# Appendix A. Gaussian-process energy surface from one energy and its gradient

## A.1 Premises and conventions

A configuration of $N$ atoms in a fixed cell is a vector $\mathbf x$ of $n=3N$ Cartesian coordinates, which are not folded back into the cell. Lengths are Euclidean norms in this $n$-dimensional space, so a step length refers to all atoms together. The energy is $E(\mathbf x)$ and the force is $\mathbf F=-\nabla E$. One evaluation at $\mathbf x_0$ has given

$$E(\mathbf x_0)=E_0,\qquad \nabla E(\mathbf x_0)=\mathbf g .$$

We write $\mathbf d=\mathbf x-\mathbf x_0$, $d=|\mathbf d|$ and $g=|\mathbf g|$. Vectors are columns, and $I$ is the unit matrix of the size required. The premises are the following.

1. The unknown surface is described by a Gaussian process: before the data are used, the energies at any finite set of configurations are jointly Gaussian, with a constant mean $m$.
2. Their covariance is the squared-exponential kernel, with an energy scale $s>0$ and one length $l>0$ for all coordinates:
$$k(\mathbf x,\mathbf x')=\operatorname{cov}[E(\mathbf x),E(\mathbf x')]=s^2\exp\left(-\frac{|\mathbf x-\mathbf x'|^2}{2l^2}\right).\tag{A1}$$
3. The data $E_0$ and $\mathbf g$ carry no noise, and $g\neq0$. The parameters $m$, $s$ and $l$ are treated as fixed numbers when the process is conditioned on the data.
4. The prior mean is set equal to the evaluated energy, $m=E_0$.

To show which results depend on premise 4, we carry a general offset $\Delta=m-E_0$ through the algebra and put $\Delta=0$ afterwards.

## A.2 Covariances of energies and forces

Let $\hat{\mathbf x}_j$ be the unit vector along coordinate $j$, and form the difference quotient

$$Q_h=\frac{E(\mathbf x+h\hat{\mathbf x}_j)-E(\mathbf x)}{h}.$$

It is a linear combination of jointly Gaussian variables and is therefore Gaussian. Its mean is zero because $m$ is constant. The covariance of $Q_h$ and $Q_{h'}$ is a mixed difference quotient of the smooth function $k$, and it tends to $\partial^2k/\partial x_j\partial x'_j$ at $\mathbf x'=\mathbf x$ as $h,h'\to0$. The mean of $(Q_h-Q_{h'})^2$ thus tends to zero, so $Q_h$ has a mean-square limit, which defines $\partial_jE$.

Mean-square limits of jointly Gaussian variables are jointly Gaussian, and their covariances are the limits of the covariances. Energies and gradients consequently form one Gaussian process, in which the gradient has prior mean zero and each covariance follows by differentiating the kernel with respect to the corresponding argument.

Put $\mathbf r=\mathbf x-\mathbf x'$. The exponent of (A1) has the derivative $-r_i/l^2$ with respect to $x_i$ and $+r_j/l^2$ with respect to $x'_j$. Hence

$$\operatorname{cov}[E(\mathbf x),\partial_jE(\mathbf x')]=\frac{\partial k}{\partial x'_j}=\frac{r_j}{l^2}\,k,\qquad \operatorname{cov}[\partial_iE(\mathbf x),E(\mathbf x')]=\frac{\partial k}{\partial x_i}=-\frac{r_i}{l^2}\,k.\tag{A2}$$

Differentiating the first of these with respect to $x_i$, with the product rule and $\partial r_j/\partial x_i=\delta_{ij}$, gives

$$\operatorname{cov}[\partial_iE(\mathbf x),\partial_jE(\mathbf x')]=\left(\frac{\delta_{ij}}{l^2}-\frac{r_ir_j}{l^4}\right)k.\tag{A3}$$

For the $(n+1)$-component vector $\mathbf y(\mathbf x)$ that lists $E$ first and $\nabla E$ after it, these results combine into

$$\operatorname{cov}[\mathbf y(\mathbf x),\mathbf y(\mathbf x')]=k(\mathbf x,\mathbf x')\begin{pmatrix}1&\mathbf r^{\mathsf T}/l^2\\ -\mathbf r/l^2& I/l^2-\mathbf r\mathbf r^{\mathsf T}/l^4\end{pmatrix}.\tag{A4}$$

If forces replace gradients, the two off-diagonal blocks change sign, since each contains one factor $\mathbf F=-\nabla E$. The force–force block contains two such factors and equals (A3).

## A.3 Conditioning on the data

Let $\mathbf y_0=\mathbf y(\mathbf x_0)$ have the prior mean $\bar{\mathbf y}$ and the covariance matrix $K$, and let $\mathbf b$ be the column of covariances between $\mathbf y_0$ and the energy $E(\mathbf x)$ to be predicted. Setting $\mathbf r=0$ in (A4) gives $K$. The first row of (A4), with $\mathbf x'=\mathbf x_0$ and therefore $\mathbf r=\mathbf d$, gives $\mathbf b^{\mathsf T}$:

$$K=s^2\begin{pmatrix}1&0\\0&I/l^2\end{pmatrix},\qquad \mathbf b=s^2e^{-d^2/2l^2}\begin{pmatrix}1\\ \mathbf d/l^2\end{pmatrix}.\tag{A5}$$

The matrix $K$ is diagonal with positive entries. It is therefore invertible, and the energy and the $n$ gradient components at one point are independent in the prior. Now define the residual

$$R=E(\mathbf x)-m-\mathbf b^{\mathsf T}K^{-1}(\mathbf y_0-\bar{\mathbf y}).$$

It has zero mean, and its covariance with the data is $\mathbf b^{\mathsf T}-\mathbf b^{\mathsf T}K^{-1}K=0$. Uncorrelated jointly Gaussian variables are independent, so fixing $\mathbf y_0$ leaves the distribution of $R$ unchanged. Its variance is

$$s^2-2\,\mathbf b^{\mathsf T}K^{-1}\mathbf b+\mathbf b^{\mathsf T}K^{-1}KK^{-1}\mathbf b=s^2-\mathbf b^{\mathsf T}K^{-1}\mathbf b .$$

Once the data are fixed, $E(\mathbf x)$ is a known number plus $R$. Its posterior distribution is thus Gaussian, with mean and variance

$$\mu=m+\mathbf b^{\mathsf T}K^{-1}(\mathbf y_0-\bar{\mathbf y}),\qquad \sigma^2=s^2-\mathbf b^{\mathsf T}K^{-1}\mathbf b.\tag{A6}$$

By (A5) and premise 3, the two vectors needed are

$$K^{-1}\mathbf b=e^{-d^2/2l^2}\begin{pmatrix}1\\ \mathbf d\end{pmatrix},\qquad \mathbf y_0-\bar{\mathbf y}=\begin{pmatrix}-\Delta\\ \mathbf g\end{pmatrix}.\tag{A7}$$

## A.4 The posterior mean and its minimum

Inserting (A7) into (A6) gives

$$\mu(\mathbf d)=E_0+\Delta+(\mathbf g\cdot\mathbf d-\Delta)\,e^{-d^2/2l^2}.\tag{A8}$$

The scale $s$ has cancelled. Expanding the exponential gives $\mu=E_0+\mathbf g\cdot\mathbf d+\Delta\,d^2/2l^2+O(d^3)$. The surface therefore reproduces the energy and gradient supplied, and its Hessian at $\mathbf x_0$ is $(\Delta/l^2)I$. Under premise 4 this Hessian vanishes, and

$$\boxed{\mu(\mathbf d)=E_0+(\mathbf g\cdot\mathbf d)\,e^{-d^2/2l^2}}\tag{A9}$$

We minimise (A8) first over the direction of $\mathbf d$ and then over its length. On the sphere $d=t$ the exponential is a positive constant. The Cauchy–Schwarz inequality gives $\mathbf g\cdot\mathbf d\ge-gt$, with equality if and only if $\mathbf d=-t\,\mathbf g/g$. The lowest point of each sphere thus lies along the force, where

$$\mu(t)=E_0+\Delta-(\Delta+gt)\,e^{-t^2/2l^2},\qquad \frac{\mathrm d\mu}{\mathrm dt}=\frac{gt^2+\Delta t-gl^2}{l^2}\,e^{-t^2/2l^2}.\tag{A10}$$

The two roots of the quadratic in the numerator have the product $-l^2$, so one is positive and one negative. For $t\ge0$ the derivative is negative below the positive root and positive above it. That root is therefore the unique global minimum:

$$t_*=\sqrt{l^2+\frac{\Delta^2}{4g^2}}-\frac{\Delta}{2g}.\tag{A11}$$

Under premise 4 it reduces to $t_*=l$, so that

$$\boxed{\mathbf d_*=-l\,\frac{\mathbf g}{g},\qquad \mu(\mathbf d_*)=E_0-gl\,e^{-1/2}}\tag{A12}$$

Minimising the surrogate gives a steepest-descent step of length $l$. The magnitude of the gradient sets the predicted energy gain and has no effect on the step length. The gain is 0.607 times the value $gl$ of a linear extrapolation.

The fixed length is a consequence of premise 4. For $\Delta>0$, the condition $gt_*^2+\Delta t_*=gl^2$ has two positive terms on its left, each smaller than the right side, and so

$$t_*<l,\qquad t_*<\frac{gl^2}{\Delta}.\tag{A13}$$

With a raised prior mean the step thus shrinks to zero with the gradient.

## A.5 The posterior variance

From (A5) and (A7),

$$\mathbf b^{\mathsf T}K^{-1}\mathbf b=s^2\left(1+\frac{d^2}{l^2}\right)e^{-d^2/l^2},$$

where the first term in the bracket comes from the energy and the second from the gradient. Equation (A6) becomes

$$\boxed{\sigma^2(d)=s^2\left[1-\left(1+\frac{d^2}{l^2}\right)e^{-d^2/l^2}\right]}\tag{A14}$$

This expression contains neither $E_0$, $\mathbf g$ nor $\Delta$, and it is the same in all directions. If the energy is supplied without the gradient, $K$ and $\mathbf b$ reduce to their first entries. The posterior mean under premise 4 is then the constant $E_0$, which selects no direction, and the variance is

$$\sigma_E^2(d)=s^2\left[1-e^{-d^2/l^2}\right].\tag{A15}$$

To compare the two, put $z=d^2/l^2$. Both variances vanish at $z=0$, and differentiation with respect to $z$ shows that

$$\frac{\sigma^2}{s^2}=\int_0^z w\,e^{-w}\,\mathrm dw,\qquad \frac{\sigma_E^2}{s^2}=\int_0^z e^{-w}\,\mathrm dw .$$

The integrands are positive, so both variances rise monotonically towards the prior value $s^2$. Inserting $1-w\le e^{-w}\le1$, valid for $w\ge0$, gives

$$\frac{z^2}{2}-\frac{z^3}{3}\le\frac{\sigma^2}{s^2}\le\frac{z^2}{2},\qquad z-\frac{z^2}{2}\le\frac{\sigma_E^2}{s^2}\le z .$$

For $d\ll l$ it follows that

$$\boxed{\sigma^2\simeq\frac{s^2d^4}{2l^4},\qquad \sigma_E^2\simeq\frac{s^2d^2}{l^2}}\tag{A16}$$

These forms exceed the true variances by at most the fractions $2z/3$ and $z/2$ of their own values. Supplying the gradient changes the growth of the standard deviation from linear to quadratic in the distance.

The coefficients in (A16) also follow from the first Taylor term that the data leave undetermined. Let primes denote derivatives at $\mathbf x_0$ along $\mathbf d$. Without the gradient this term is $E'd$, and (A3) gives it the variance $s^2d^2/l^2$. With the gradient it is $E''d^2/2$. Along a line the kernel is $s^2(1-r^2/2l^2+r^4/8l^4-\dots)$, and the argument of Section A.2, applied to second derivatives, gives

$$\operatorname{var}E''=\frac{3s^2}{l^4},\qquad \operatorname{cov}[E'',E]=-\frac{s^2}{l^2}.$$

The covariance of $E''$ with the gradient vanishes because $k$ is even in $\mathbf r$. Conditioning as in (A6) leaves $E''$ with the variance $3s^2/l^4-s^2/l^4=2s^2/l^4$. Multiplication by $(d^2/2)^2$ recovers $s^2d^4/2l^4$.

The variance removed by the gradient is $\sigma_E^2-\sigma^2=s^2ze^{-z}$. Its derivative with respect to $z$ is $s^2(1-z)e^{-z}$, so it is greatest at $d=l$, the length of the step (A12). At that distance

$$\sigma(l)=s\sqrt{1-2/e},\qquad \sigma_E(l)=s\sqrt{1-1/e},$$

which are 0.514 $s$ and 0.795 $s$.

Equations (A8), (A11) and (A14)–(A16) hold under premises 1–3 for any number of coordinates. Equations (A9) and (A12) require premise 4 in addition. All of them describe the posterior distribution; how the step changes the underlying energy depends on that energy's curvature.

## A.6 The step on a quadratic surface

Suppose that the underlying energy is quadratic, with a Hessian $H$ whose curvature $\kappa$ along the gradient is positive. At a distance $t$ along the force,

$$E(t)=E_0-gt+\tfrac12\kappa t^2,\qquad \kappa=\frac{\mathbf g^{\mathsf T}H\mathbf g}{g^2}.\tag{A17}$$

The line minimum lies at $t_L=g/\kappa$, with the energy gain $g^2/2\kappa$. Since $E(t)-E_0=\tfrac12\kappa t\,(t-2t_L)$, the step (A12) lowers the energy if and only if

$$l<\frac{2g}{\kappa}.\tag{A18}$$

At fixed $l$ and $\kappa$, a sufficiently small gradient violates this condition. An offset $\Delta\ge\kappa l^2/2$ removes the restriction, because (A13) then gives $t_*<2g/\kappa$ for every $g>0$. Requiring instead that $t_L$ be the root of the quadratic in (A10) gives the offset for which the step ends on the line minimum:

$$\Delta_L=\frac{g\,(l^2-t_L^2)}{t_L}=\kappa l^2-\frac{g^2}{\kappa}.\tag{A19}$$

## A.7 Illustration: a rattled 32-atom copper cell

**Model.** Take a periodic block of $2\times2\times2$ conventional face-centred cubic cells, with $N=32$ and an assumed lattice constant $a$ = 3.6 Å. We assume harmonic central springs between nearest neighbours,

$$E=\frac{\gamma}{2}\sum_{\langle pq\rangle}\left[\boldsymbol\nu_{pq}\cdot(\mathbf u_q-\mathbf u_p)\right]^2 .\tag{A20}$$

Here $\mathbf u_p$ is the displacement of atom $p$ from its site, $\boldsymbol\nu_{pq}$ is the unit vector along the undistorted bond, and each bond is counted once. The energy is non-negative and vanishes for the perfect lattice. The results below belong to this model.

The spring constant is fitted to the bulk modulus $B=(C_{11}+2C_{12})/3$. A uniform linear strain $\varepsilon$ of the lattice stretches each of the six bonds per atom by $\varepsilon a/\sqrt2$ and costs $\tfrac32\gamma a^2\varepsilon^2$ per atom. Equating this to the elastic energy $\tfrac92B\varepsilon^2$ times the atomic volume $a^3/4$ gives $\gamma=3Ba/4$. The compiled room-temperature values for copper listed by Blaschke, $C_{11}$ = 168.3 GPa and $C_{12}$ = 121.2 GPa, yield $B$ = 136.9 GPa and $\gamma$ = 2.31 eV/Å².

**Rattle.** The three uniform translations are eigenvectors of the Hessian with eigenvalue zero. We give each of the other 93 orthonormal eigenvectors the amplitude $\pm u_0$, with random signs and an assumed $u_0$ = 0.05 Å. The root-mean-square displacement per atom is $u_0\sqrt{93/32}$ = 0.0852 Å. For the full displacement vector $\mathbf u$ we have $E_0=\tfrac12\mathbf u^{\mathsf T}H\mathbf u$ and $\mathbf g=H\mathbf u$. In the eigenbasis the amplitudes enter these quadratic forms as squares, so for any choice of signs

$$E_0=\tfrac12u_0^2\operatorname{tr}H,\qquad g^2=u_0^2\operatorname{tr}H^2,\qquad \mathbf g^{\mathsf T}H\mathbf g=u_0^2\operatorname{tr}H^3 .$$

The twelve bond directions of an atom satisfy $\sum\boldsymbol\nu\boldsymbol\nu^{\mathsf T}=4I$. Equation (A20) therefore gives $H=\gamma(4I-A)$, where $A$ has the block $\boldsymbol\nu_{pq}\boldsymbol\nu_{pq}^{\mathsf T}$ for each pair of neighbours and zero blocks elsewhere. Traces of powers of $A$ are sums over closed paths along bonds. A step changes a coordinate by at most $a/2$ and the period is $2a$, so no path of three or fewer steps winds round the cell.

There is no closed path of one step, so $\operatorname{tr}A=0$. Each atom starts twelve closed paths of two steps, each of weight 1, so $\operatorname{tr}A^2=12N$. Two neighbouring atoms share four neighbours, which gives 48 closed paths of three steps per atom. Each is an equilateral triangle of weight $(\boldsymbol\nu_1\cdot\boldsymbol\nu_2)(\boldsymbol\nu_2\cdot\boldsymbol\nu_3)(\boldsymbol\nu_3\cdot\boldsymbol\nu_1)=-1/8$, so $\operatorname{tr}A^3=-6N$. Expanding the powers of $4I-A$ with $\operatorname{tr}I=3N$ gives

$$\operatorname{tr}H=12N\gamma,\qquad \operatorname{tr}H^2=60N\gamma^2,\qquad \operatorname{tr}H^3=342N\gamma^3,$$

and hence

$$E_0=6N\gamma u_0^2,\qquad g=\gamma u_0\sqrt{60N},\qquad \kappa=\frac{57}{10}\,\gamma .\tag{A21}$$

The values are $E_0$ = 1.11 eV, $g$ = 5.05 eV/Å and $\kappa$ = 13.2 eV/Å².

**Surrogate.** We assume the kernel parameters $l$ = 0.5 Å and $s$ = 2 eV, and take $m=E_0$. The table evaluates (A17), (A9), (A14) and (A15) at distances $t$ along the force.

| $t/l$ | $E-E_0$ (eV) | $\mu-E_0$ (eV) | $\sigma$ (eV) | $\sigma_E$ (eV) |
|---|---|---|---|---|
| 1/4 | -0.529 | -0.612 | 0.087 | 0.492 |
| 1/2 | -0.853 | -1.115 | 0.326 | 0.941 |
| 1 | -0.883 | -1.533 | 1.028 | 1.590 |
| 2 | 1.521 | -0.684 | 1.906 | 1.982 |

In the first three rows the posterior mean differs from the spring energy by less than $\sigma$, and in the last row by more. At $t=l/4$ the gradient reduces the standard deviation by a factor of 5.7.

The step (A12) moves the atoms by $l/\sqrt N$ = 0.0884 Å each, in the root mean square. The surrogate predicts a gain of 1.53 eV with a standard deviation of 1.03 eV. This predicted gain exceeds the whole energy $E_0$ stored in the rattle. The spring energy falls by 0.883 eV, which is 80 % of $E_0$.

The step passes the line minimum at $t_L$ = 0.384 Å, where the gain would be 0.971 eV, but it satisfies (A18), whose right side is 0.769 Å. By (A19), raising the prior mean by $\Delta_L$ = 1.34 eV would end the step on the line minimum.

The posterior mean for $m=E_0$ starts with the slope of the spring energy but reaches a deeper minimum at $t=l$, beyond $t_L$, while the mean with the offset $\Delta_L$ has its minimum at $t_L$. The figure shows (A17) and (A10) along the force for $u_0$ = 0.05 Å and $l$ = 0.5 Å, together with $\mu\pm\sigma$ for $m=E_0$ and $s$ = 2 eV. The spring energy lies between these two outer curves of the surrogate at $t=l$ and has risen above the upper one by $t=2l$.

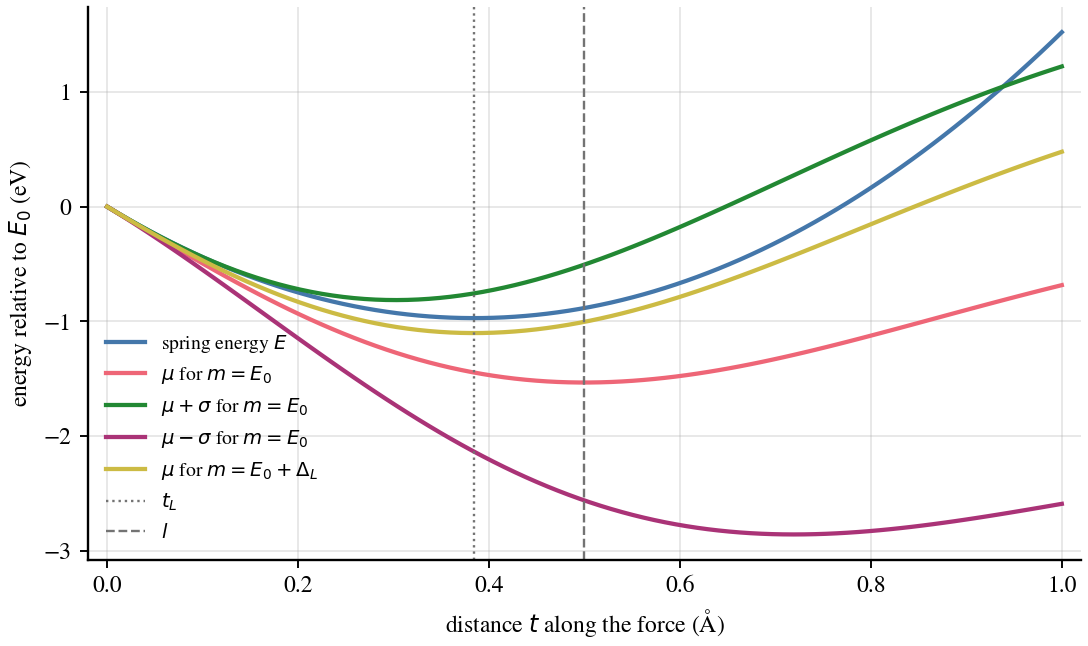

Finally, (A21) makes $g$ proportional to $u_0$ and leaves $\kappa$ independent of it. With $m=E_0$ the first step therefore raises the energy for amplitudes below $57\,l/(20\sqrt{60N})$ = 0.0325 Å. With an offset of at least $\kappa l^2/2$ = 1.64 eV it lowers the energy of the model cell at every non-zero amplitude.